# Noise of a pile-up-corrected echo behind early dark counts

## Problem

A model InGaAs single-photon avalanche diode (SPAD) records the first avalanche of each laser cycle. The diode is armed at the start of bin 1. Its first avalanche stops the cycle, and the diode is armed again at the start of the next cycle.

**Premises**

- If the diode stayed armed, the number of avalanche triggers in bin $j$ would be a Poisson variable with mean $\lambda_j$. Different bins and different cycles are independent, so afterpulsing is excluded.
- The dark-trigger rate $r_d$ is constant while the diode is armed. There is no background light.
- The laser echo falls entirely in bin $i$ and adds a mean of $s$ triggers per cycle, detection efficiency included.

**Data**

| Quantity | Value |
|---|---|
| Dark-trigger rate $r_d$ (assumed) | 1.5 × 10⁵ $\text{s}^{-1}$ |
| Mean echo triggers per cycle $s$ (assumed) | 0.02 |
| Bin width $\Delta$ | 10 ns |
| Number of bins before the echo bin, $k=i-1$ | 1200 |
| Number of cycles $N$ | 10⁶ |

A sample histogram of this model has 834900 stops in all bins before $i$ and $h_i$ = 3480 stops in bin $i$.

**Tasks**

(a) Derive the Coates estimate $\hat\lambda_i$ of the true bin mean and its asymptotic variance for large $N$.

(b) Find the expected number of cycles still armed at bin $i$, the expected count in that bin, and the standard error of $\hat\lambda_i$. By what factor do the early dark counts raise this error?

(c) Evaluate the echo strength and its standard error from the sample histogram. Treat $r_d$ as known.

(d) How many cycles give a standard error of 1 % of $s$? Repeat the calculation with arming delayed by $m$ = 1000 bins.

## Solution

### (a) Estimate and variance

**Survival probabilities.** Let

$$L_i=\sum_{j<i}\lambda_j$$

be the sum of the true means before bin $i$. A cycle reaches bin $i$ armed if none of the earlier bins contains a trigger. The Poisson probability of this event is

$$S_i=\prod_{j<i}e^{-\lambda_j}=e^{-L_i}.$$

It is still armed after bin $i$ with probability $S_{i+1}=e^{-L_i-\lambda_i}$. The ratio of the two probabilities isolates the wanted mean:

$$\lambda_i=\ln\frac{S_i}{S_{i+1}}.$$

**Coates estimate.** Let $h_j$ be the number of stops in bin $j$. The number of cycles that reach bin $i$ armed is

$$R_i=N-\sum_{j<i}h_j,\qquad R_{i+1}=R_i-h_i.$$

Replacing $S_i$ by $R_i/N$ and $S_{i+1}$ by $R_{i+1}/N$ gives

$$\boxed{\hat\lambda_i=\ln\frac{R_i}{R_{i+1}}=-\ln\!\left(1-\frac{h_i}{R_i}\right)}$$

**Linearisation.** For one cycle, let $a=1$ if it reaches bin $i$ armed and $a=0$ otherwise. Let $b=1$ if it is still armed after bin $i$ and $b=0$ otherwise. Then $R_i/N$ is the average of $a$ over the cycles, and $R_{i+1}/N$ is the average of $b$. Expanding both logarithms about the true probabilities gives, to first order,

$$\hat\lambda_i-\lambda_i\simeq
\frac{R_i/N-S_i}{S_i}-\frac{R_{i+1}/N-S_{i+1}}{S_{i+1}}
=\frac1N\sum_{\text{cycles}}u,\qquad
u=\frac{a}{S_i}-\frac{b}{S_{i+1}}.$$

The mean of $u$ is $1-1=0$. A cycle that is armed after bin $i$ was also armed before it, so $ab=b$. Since $a^2=a$ and $b^2=b$, the variance of $u$ is

$$\langle u^2\rangle=\frac{1}{S_i}+\frac{1}{S_{i+1}}-\frac{2S_{i+1}}{S_iS_{i+1}}
=\frac{1}{S_{i+1}}-\frac{1}{S_i}.$$

The cycles are independent. By the central limit theorem and the delta method, $\sqrt N(\hat\lambda_i-\lambda_i)$ therefore tends to a normal variable with this variance, for fixed finite bin means. Inserting the survival probabilities gives the asymptotic variance of $\hat\lambda_i$:

$$\boxed{\sigma_i^2=\frac{1}{N}\left(\frac1{S_{i+1}}-\frac1{S_i}\right)
=\frac{(e^{\lambda_i}-1)\,e^{L_i}}{N}}$$

This is the variance of the limiting normal law divided by $N$. At finite $N$ all cycles may stop before the end of bin $i$, which leaves $\hat\lambda_i$ infinite or undefined. The probability of this event is $(1-S_{i+1})^N$, which tends to zero as $N$ grows.

**Check by likelihood.** Of the $R_i$ cycles that reach bin $i$, $h_i$ stop there and $R_i-h_i$ pass it. The part of the log-likelihood that contains $\lambda_i$ is

$$\ell_i=h_i\ln(1-e^{-\lambda_i})-(R_i-h_i)\lambda_i .$$

Setting its derivative to zero gives $e^{\lambda_i}-1=h_i/(R_i-h_i)$, which is the Coates estimate again. The negative second derivative is

$$-\frac{\partial^2\ell_i}{\partial\lambda_i^2}=\frac{h_i\,e^{-\lambda_i}}{(1-e^{-\lambda_i})^2}.$$

With the expected count $\langle h_i\rangle=Ne^{-L_i}(1-e^{-\lambda_i})$, its mean is $Ne^{-L_i}/(e^{\lambda_i}-1)$. The inverse of this information is $\sigma_i^2$, in agreement with the first derivation.

### (b) Effect of the early dark counts

The dark mean per bin is

$d=r_d\Delta$ = (1.5 × 10⁵ $\text{s}^{-1}$)(1.00 × 10⁻⁸ s) = 0.00150.

The echo bin has the mean

$\lambda_i=d+s$ = 0.00150 + 0.02 = 0.0215.

The $k$ earlier bins contain dark triggers alone, so

$L_i=kd$ = 1200 × 0.00150 = 1.80.

The expected number of cycles still armed at bin $i$ is

$\langle R_i\rangle=Ne^{-L_i}$ = 165299 cycles.

The expected count in the echo bin is

$\langle h_i\rangle=\langle R_i\rangle(1-e^{-\lambda_i})$ = 3516 counts.

The standard error follows from the boxed variance:

$\sigma_i=\sqrt{(e^{\lambda_i}-1)e^{L_i}/N}$ = 3.63 × 10⁻⁴ triggers per cycle.

With the same $\lambda_i$ and $N$ but no earlier triggers, $L_i=0$ and the standard error would be 1.47 × 10⁻⁴ triggers per cycle. The early dark counts raise it by

$\sigma_i(L_i)/\sigma_i(0)=e^{L_i/2}$ = 2.46.

The variance grows as $e^{L_i}$ and the standard error as $e^{L_i/2}$. Each additional unit of early mean thus multiplies the standard error by $\sqrt e$.

A counter that registered every trigger would estimate $\lambda_i$ from a Poisson total, with variance $\lambda_i/N$. Relative to that counter, the noise amplification factorises:

$$\frac{\sigma_i}{\sqrt{\lambda_i/N}}=e^{L_i/2}\sqrt{\frac{e^{\lambda_i}-1}{\lambda_i}}.$$

The second factor comes from pile-up inside the echo bin and equals 1.005. The total amplification is 2.47.

### (c) Evaluation of the sample histogram

The number of cycles that reached the echo bin is

$R_i$ = 10⁶ − 834900 = 165100 cycles.

After the 3480 stops in this bin, $R_{i+1}$ = 161620 cycles remain armed. The Coates estimate is

$\hat\lambda_i=\ln(R_i/R_{i+1})$ = 0.02130 triggers per cycle.

The uncorrected ratio $h_i/N$ is 0.00348 counts per cycle. It divides by all cycles, including those that could no longer respond in bin $i$.

Subtracting the known dark mean gives the echo strength:

$\hat s=\hat\lambda_i-r_d\Delta$ = 0.02130 − 0.00150 = 0.01980 triggers per cycle.

A known constant has no variance, so $\hat s$ and $\hat\lambda_i$ have the same standard error. To estimate it from the histogram, replace $S_i$ by $R_i/N$ and $S_{i+1}$ by $R_{i+1}/N$ in the variance:

$$\hat\sigma_i^2=\frac1{R_{i+1}}-\frac1{R_i}=\frac{h_i}{R_iR_{i+1}}.$$

This gives $\hat\sigma_i$ = 3.61 × 10⁻⁴ triggers per cycle. The result is

**$\hat s$ = (0.01980 ± 0.00036) triggers per cycle.**

It differs from the assumed $s$ by less than one standard error.

### (d) Required number of cycles

Let $\rho$ be the required ratio $\sigma_i/s$. Solving the variance formula for $N$ gives

$$N_\rho=\frac{(e^{\lambda_i}-1)e^{L_i}}{(\rho s)^2}.$$

**Arming at bin 1.** The permitted standard error is

$\rho s$ = 2.00 × 10⁻⁴ triggers per cycle.

With $L_i$ = 1.80, the requirement is

**$N_\rho$ = 3.29 × 10⁶ cycles.**

This exceeds the given $N$, for which the relative standard error is 1.81 %.

**Delayed arming.** The diode now stays unarmed for the first $m$ bins, a time of

$m\Delta$ = 1000 × 10 ns = 10000 ns.

No trigger in these bins can stop a cycle. The early mean becomes

$L_i'=(k-m)d$ = 200 × 0.00150 = 0.300.

The echo-bin mean $\lambda_i$ is unchanged, so the requirement falls to

**$N_\rho'=N_\rho e^{-md}$ = 7.33 × 10⁵ cycles.**

The delay reduces the required number of cycles by the factor $e^{md}$ = 4.48. The given $N$ now meets the requirement, with a relative standard error of 0.856 %.

The relative standard error $\sigma_i/s$ is plotted against the arming delay $m$ for three dark-trigger rates, with $N$ = 10⁶ cycles, $s$ = 0.02, $\Delta$ = 10 ns and $k$ = 1200 held fixed. It falls as the delay grows, most steeply at the highest dark-trigger rate, and the three curves nearly meet when arming comes just before the echo bin. At the rate $r_d$ = 1.5 × 10⁵ $\text{s}^{-1}$ of the problem, the curve crosses the required 1 % at a delay of about 793 bins.

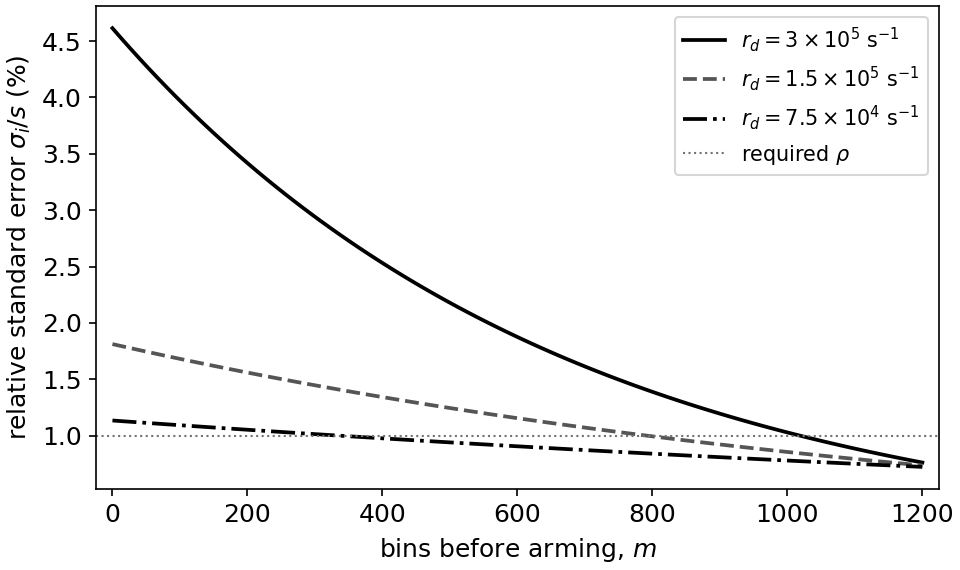

